# Kibble–Zurek freeze-out scaling

When the relaxation time of a system diverges at a continuous phase transition, a ramp through the transition at a finite rate overtakes the system before the critical point is reached. The correlation length at that moment fixes the density of defects left in the ordered phase. Four premises turn this picture into power laws in the ramp time.

## 1. Premises

Consider an infinite, homogeneous system in $d$ dimensions with a continuous transition at $\epsilon=0$. The dimensionless control parameter $\epsilon$ is negative in the disordered phase and positive in the ordered phase.

**P1. Critical scaling.** In a range $|\epsilon|<\epsilon_*$ the equilibrium correlation length and relaxation time are

$$\xi=\xi_0|\epsilon|^{-\nu},\qquad \tau=\tau_0|\epsilon|^{-z\nu}. \tag{1}$$

The exponents $\nu$ and $z$ are positive, and we take the same amplitudes $\xi_0$ and $\tau_0$ on both sides. For a quantum transition at zero temperature, $\tau$ means $\hbar/\Delta$, where $\Delta$ is the excitation gap.

**P2. Linear ramp.** The system starts in equilibrium in the disordered phase and is driven uniformly according to

$$\epsilon(t)=t/\tau_Q. \tag{2}$$

The critical point is crossed at $t=0$, and a larger ramp time $\tau_Q$ means a slower ramp.

**P3. Adiabatic–impulse hypothesis.** The system follows its instantaneous equilibrium while $\tau$ is shorter than the time scale $|\epsilon/\dot\epsilon|$ of the drive. While $\tau$ is longer, the correlation length stays frozen at the last value it reached, which we call $\hat\xi$.

**P4. One length for the defects.** The ordered phase supports stable defects of dimension $D$, with $0\le D<d$. Order is chosen independently in domains of size $\hat\xi$, and this is the single length that characterises the mean defect pattern. Defects are counted before any later coarsening removes them.

## 2. The freeze-out time

> **Predict.** For the ramp (2), is the time scale of the drive equal to $\tau_Q$, or does it change along the way?

It changes. Since $\dot\epsilon=1/\tau_Q$,

$$\left|\frac{\epsilon}{\dot\epsilon}\right|=|t|.$$

Before the crossing, this is the time that remains until the critical point. By P3 we must compare it with the relaxation time. Inserting (2) into (1) gives

$$\frac{\tau}{|t|}=\frac{\tau_0}{|t|}\left(\frac{|t|}{\tau_Q}\right)^{-z\nu}=\frac{\tau_0\,\tau_Q^{z\nu}}{|t|^{1+z\nu}}.$$

Because $1+z\nu>0$, this ratio rises monotonically from zero to infinity as $|t|$ falls from infinity to zero. It therefore equals one at a single value $|t|=\hat t$.

> **Predict.** Set the ratio equal to one. Which power of $\tau_Q$ appears in $\hat t$, and is that power larger or smaller than one?

The condition reads $\hat t^{\,1+z\nu}=\tau_0\tau_Q^{z\nu}$. Divide both sides by $\tau_0^{1+z\nu}$ and take the root:

$$\hat t=\tau_0\left(\frac{\tau_Q}{\tau_0}\right)^{z\nu/(1+z\nu)}. \tag{3}$$

The power lies between zero and one. Freeze-out occurs at $t=-\hat t$, before the crossing, and the frozen interval ends at $t=+\hat t$.

## 3. The frozen length

> **Predict.** A slower ramp has a longer frozen interval. Does it freeze farther from the critical point or closer to it?

It freezes closer, because $\hat t$ grows more slowly than $\tau_Q$. The distance from the critical point at freeze-out is

$$\hat\epsilon=\frac{\hat t}{\tau_Q}=\left(\frac{\tau_Q}{\tau_0}\right)^{\frac{z\nu}{1+z\nu}-1}=\left(\frac{\tau_Q}{\tau_0}\right)^{-1/(1+z\nu)}. \tag{4}$$

We used (1) at this point, so consistency with P1 requires $\hat\epsilon<\epsilon_*$. This is a condition for a slow ramp:

$$\tau_Q>\tau_0\,\epsilon_*^{-(1+z\nu)}.$$

By P3 the frozen length is the equilibrium length at $\epsilon=-\hat\epsilon$. Substituting (4) into (1) gives

$$\hat\xi=\xi_0\,\hat\epsilon^{-\nu}=\xi_0\left(\frac{\tau_Q}{\tau_0}\right)^{\nu/(1+z\nu)}. \tag{5}$$

> **Predict.** Suppose the criterion were $\tau=a|t|$, with a positive constant $a$ independent of $\tau_Q$. Would the exponent in (5) change?

It would not. Dividing the new criterion by $a$ restores the old one with $\tau_0$ replaced by $\tau_0/a$. The length (5) is then multiplied by $a^{\nu/(1+z\nu)}$, and its power of $\tau_Q$ is unchanged. The prefactor thus depends on where the boundary between following and freezing is drawn, while the exponent does not.

## 4. The density of defects

Define the defect density $n$ as the mean $D$-dimensional measure of defects per unit $d$-dimensional volume. For points this is a number per volume, for lines a length per volume, and for sheets an area per volume.

> **Predict.** Divide the system into cells of side $\hat\xi$. How much defect does one cell contain, and how many cells fill a unit volume?

The defect measure in a cell has the dimension of length to the power $D$. By P4 the available length is $\hat\xi$, so its mean is $f\hat\xi^{D}$, where $f$ is a pure number independent of $\tau_Q$. There are $\hat\xi^{-d}$ cells per unit volume. Multiplying the two factors and using (5),

$$n=f\,\hat\xi^{-(d-D)}=\frac{f}{\xi_0^{\,d-D}}\left(\frac{\tau_Q}{\tau_0}\right)^{-(d-D)\nu/(1+z\nu)}. \tag{6}$$

Equations (3), (5) and (6) are the Kibble–Zurek scaling laws. They hold under P1–P4 with $\hat\epsilon<\epsilon_*$, and they leave $f$ undetermined. For the chain that follows, the Schrödinger equation gives both the exponent and $f$ without P3 or P4.

## 5. The transverse-field Ising chain

Take an isolated ring with an even number $N$ of spins, and measure lengths in lattice spacings. With Pauli matrices $\sigma_j^x$ and $\sigma_j^z$ and a coupling $J>0$, the Hamiltonian is

$$H=-J\sum_{j=1}^{N}\left(g\,\sigma_j^x+\sigma_j^z\sigma_{j+1}^z\right),\qquad g=1-\epsilon=1-\frac{t}{\tau_Q}. \tag{7}$$

The ramp starts in the ground state at $t\to-\infty$, where every spin has $\sigma^x=+1$. It ends at $t=\tau_Q$, where $g=0$ and the ground states have all spins up or all spins down along the $z$ axis. A defect is a kink, meaning a bond between opposite spins, and the number of kinks is

$$K=\frac12\sum_j\left(1-\sigma_j^z\sigma_{j+1}^z\right).$$

Kinks are points on a line, so $d=1$ and $D=0$. We take $N\to\infty$ before taking the limit of a slow ramp.

### Reduction to two-level systems

The Jordan–Wigner transformation introduces fermion operators $c_j$ through

$$\sigma_j^x=1-2c_j^\dagger c_j,\qquad \sigma_j^z=-(c_j+c_j^\dagger)\prod_{m<j}(1-2c_m^\dagger c_m).$$

In a product of neighbours the common factors square to one, leaving

$$\sigma_j^z\sigma_{j+1}^z=(c_j^\dagger-c_j)(c_{j+1}+c_{j+1}^\dagger).$$

The parity $\prod_j\sigma_j^x$ commutes with $H$ and equals $+1$ initially. In this sector the bond that closes the ring takes the same form if $c_{N+1}=-c_1$. The allowed wave numbers are therefore $k=\pm\pi/N,\pm3\pi/N,\dots,\pm(N-1)\pi/N$.

Insert $c_j=e^{-i\pi/4}N^{-1/2}\sum_k e^{ikj}c_k$ and collect $k$ with $-k$. Using $\sum_{k>0}\cos k=0$ to arrange the constant term, we obtain

$$H=2J\sum_{k>0}\Big[(g-\cos k)\big(c_k^\dagger c_k+c_{-k}^\dagger c_{-k}-1\big)+\sin k\,\big(c_k^\dagger c_{-k}^\dagger+c_{-k}c_k\big)\Big].$$

> **Predict.** The initial state is the fermion vacuum $|0\rangle$. How many of the four states of a pair $(k,-k)$ can it reach?

It can reach two, because the fermions of a pair are created and destroyed together. In the basis $c_k^\dagger c_{-k}^\dagger|0\rangle$, $|0\rangle$, with Pauli matrices $Z$ and $X$ acting on these two states,

$$H_k=2J\left[(g-\cos k)\,Z+\sin k\,X\right]. \tag{8}$$

The eigenvalues are $\pm E_k$, with

$$E_k=2J\sqrt{1+g^2-2g\cos k}. \tag{9}$$

The two singly occupied states have energy zero. A single quasiparticle therefore costs $E_k$, and the upper level of (8) holds two quasiparticles.

### The critical exponents

> **Predict.** Find the gap from (9). What are $\tau_0$ and $z\nu$?

For $g>0$ the minimum lies at $k\to0$, so $\Delta=2J|1-g|=2J|\epsilon|$. Hence $\tau=\hbar/(2J|\epsilon|)$, which gives $\tau_0=\hbar/(2J)$ and $z\nu=1$.

We take $\xi$ to be the decay length of the ground-state fermion correlations. These are Fourier integrals of $(g-\cos k)/E_k$ and $\sin k/E_k$, so their exponential decay is set by the zeros of $E_k$ nearest to the real axis. The zeros satisfy $\cos k=(1+g^2)/(2g)$, that is, $k=\pm i\ln g$. Thus

$$\xi=\frac{1}{|\ln(1-\epsilon)|}\simeq\frac{1}{|\epsilon|}\qquad(\epsilon\to0), \tag{10}$$

where $\simeq$ means that the ratio of the two sides tends to one. We read off $\xi_0=1$ and $\nu=1$, and therefore $z=1$. Equations (3), (5) and (6) become

$$\hat t=\sqrt{\frac{\hbar\tau_Q}{2J}},\qquad \hat\xi=\sqrt{\frac{2J\tau_Q}{\hbar}},\qquad n=f\sqrt{\frac{\hbar}{2J\tau_Q}}. \tag{11}$$

## 6. The kink density from the dynamics

### Counting kinks

> **Predict.** At $g=0$, how much energy does a kink cost, and how much does a quasiparticle cost?

Both cost $2J$. At $g=0$, equation (7) reads $H=-JN+2JK$. Equation (9) gives $E_k=2J$ for every $k$, so $H$ also equals $-JN$ plus $2J$ times the number of quasiparticles. The two numbers are therefore equal.

Let $p_k$ be the probability that the pair $(k,-k)$ ends in its upper level. Each excited pair contributes two kinks, and the wave numbers are spaced by $2\pi/N$, so

$$n=\frac{2}{N}\sum_{k>0}p_k\;\longrightarrow\;\frac1\pi\int_0^\pi p_k\,dk\qquad(N\to\infty). \tag{12}$$

### Rescaling one pair

The diagonal term of (8) vanishes at $t_k=\tau_Q(1-\cos k)$, and we can write $g-\cos k=-(t-t_k)/\tau_Q$.

> **Predict.** Which unit of time removes $J$ and $\tau_Q$ from the diagonal term of the Schrödinger equation?

With a time unit $T$, that term acquires the coefficient $2JT^2/(\hbar\tau_Q)$. It equals one for $T=\hat t$, so the freeze-out time emerges from the equation of motion itself. Define $s=(t-t_k)/\hat t$ and use $2J\hat t/\hbar=\hat\xi$:

$$i\,\frac{d\psi}{ds}=(-sZ+bX)\,\psi,\qquad b=\hat\xi\sin k. \tag{13}$$

The ramp runs from $s=-\infty$ to $s_f=\hat\xi\cos k$. Now hold $q=k\hat\xi$ fixed and let $\hat\xi\to\infty$. Then $b\to q$ and $s_f\to+\infty$.

The Landau–Zener formula applies to a Hamiltonian $-\tfrac12vt\,Z+wX$, with constant $v>0$ and $w$, swept from $t=-\infty$ to $t=+\infty$. A system that starts in the lower level ends in the upper level with probability $\exp[-2\pi w^2/(\hbar v)]$. Equation (13) has this form with $v=2$, $w=b$ and $\hbar$ replaced by one. Hence

$$p_k\to e^{-\pi q^2}=\exp\left(-\frac{2\pi J\tau_Q}{\hbar}k^2\right). \tag{14}$$

The excited pairs occupy a band of wave numbers whose width is of order $1/\hat\xi$.

### Bounding the other pairs

> **Predict.** Most wave numbers lie outside this band. What must be shown before (14) may be inserted into (12)?

We need an integrable bound on $p_k$, as a function of $q$, that holds for every $\hat\xi$. Write the matrix in (13) as $r(\cos\theta\,Z+\sin\theta\,X)$, with $r=\sqrt{s^2+b^2}$. With primes denoting derivatives in $s$, we have $\theta'=b/r^2$, and $\theta$ rises from zero by at most $\pi$.

Expand $\psi$ in the upper and lower instantaneous eigenstates, with dynamical phases removed. The amplitudes $A_\pm$ obey

$$A_\pm'=\pm\tfrac12\theta'\,e^{\pm i\varphi}A_\mp,\qquad \varphi'=2r.$$

With $\eta=b/(4r^3)$, the upper equation becomes $A_+'=-i\eta A_-\,(e^{i\varphi})'$. Integrate by parts, using $|A_\pm|\le1$ and $|A_-'|\le\theta'/2$:

$$|A_+(s_f)|\le\eta(s_f)+\int_{-\infty}^{s_f}|\eta'|\,ds+\frac12\int_{-\infty}^{s_f}\eta\,\theta'\,ds\le\left(2+\frac\pi2\right)\eta_{\max}.$$

Here $\eta_{\max}$ is the largest value of $\eta$ during the ramp. The first two terms add up to $2\eta_{\max}$, because $\eta$ starts at zero and has at most one turning point.

For $k\le\pi/2$ we have $r\ge\hat\xi\sin k\ge2q/\pi$. For $k>\pi/2$ the ramp stops at negative $s_f$, so $r\ge\sqrt{s_f^2+b^2}=\hat\xi\ge q/\pi$. In both cases $\eta\le1/(4r^2)\le\pi^2/(4q^2)$. Since $2+\pi/2<4$,

$$p_k=|A_+(s_f)|^2\le\min\left(1,\frac{\pi^4}{q^4}\right).$$

This bound is integrable, so the dominated convergence theorem lets us take the slow-ramp limit inside the integral.

### The result

> **Predict.** Change the variable in (12) from $k$ to $q$. What value of $f$ results?

Since $dk=dq/\hat\xi$,

$$n\,\hat\xi=\frac1\pi\int_0^{\pi\hat\xi}p_k\,dq\;\longrightarrow\;\frac1\pi\int_0^\infty e^{-\pi q^2}\,dq=\frac1{2\pi}.$$

The number of kinks per site after a slow ramp is therefore

$$n\simeq\frac{1}{2\pi}\sqrt{\frac{\hbar}{2J\tau_Q}}\qquad\left(\frac{J\tau_Q}{\hbar}\to\infty\right). \tag{15}$$

This reproduces the power $\tau_Q^{-1/2}$ predicted in (11) and fixes $f=1/(2\pi)$. The mean distance between kinks is $2\pi\hat\xi$.

## 7. Numerical illustration

Take a model chain with an assumed coupling $J$ = 1 meV, driven with a ramp time $\tau_Q$ = 100 ps. Its microscopic time is $\tau_0=\hbar/(2J)$ = 0.329 ps, so $\tau_Q/\tau_0$ = 304.

> **Predict.** Use the square root of this ratio to estimate $\hat t$, $\hat\epsilon$ and $\hat\xi$ before reading the table.

| Quantity | Formula | Value for the model |
|---|---|---|
| Freeze-out time $\hat t$ | $\tau_0(\tau_Q/\tau_0)^{1/2}$ | 5.74 ps |
| Distance from criticality $\hat\epsilon$ | $(\tau_Q/\tau_0)^{-1/2}$ | 0.0574 |
| Frozen length $\hat\xi$ | $(\tau_Q/\tau_0)^{1/2}$ | 17.4 lattice spacings |
| Kink density $n$ | $1/(2\pi\hat\xi)$ | 0.00913 per site |
| Mean kink spacing | $2\pi\hat\xi$ | 110 lattice spacings |

The chain freezes at the field $g=1+\hat\epsilon$ = 1.057. There the logarithmic expression in (10) gives a correlation length of 17.9 lattice spacings, against 17.4 from the power law used in the table. By the slow-ramp formula (15), a stretch of 10000 sites contains on average 91.3 kinks at the end of the ramp.

> **Predict.** How long must the ramp time be to halve this number?

Since $n\propto\tau_Q^{-1/2}$, it must be four times as long. With $\tau_Q$ = 400 ps the frozen length doubles to 34.9 lattice spacings, and the same stretch contains on average 45.7 kinks.

The relaxation time $\tau=\tau_0\tau_Q/|t|$ rises as the chain approaches the critical point at $t=0$, while the time scale $|t|$ of the drive falls, and by P3 the chain freezes where the two cross. With $J$ = 1 meV held fixed, the crossing in the figure moves from $\hat t$ = 5.74 ps before the critical point for $\tau_Q$ = 100 ps to 11.5 ps before it for $\tau_Q$ = 400 ps. The ramp that takes four times as long thus freezes only twice as early, at half the distance $\hat\epsilon=\hat t/\tau_Q$ from criticality, which is why its frozen length is doubled.

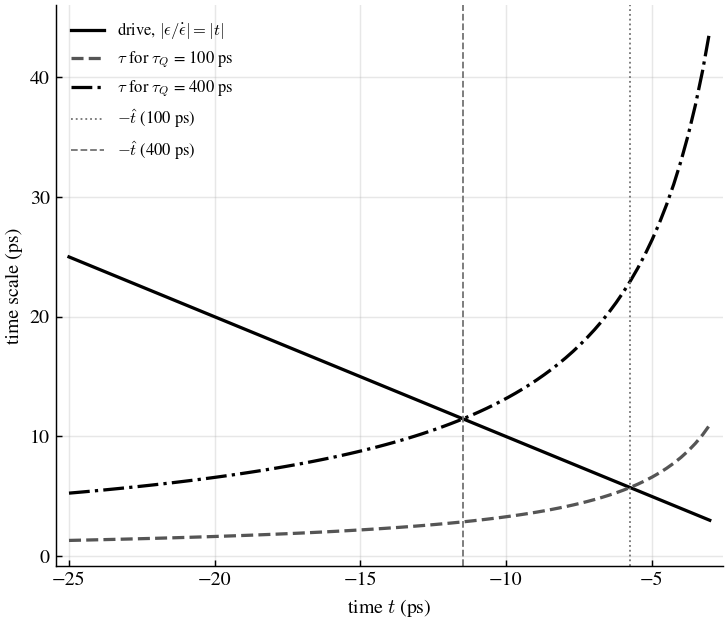

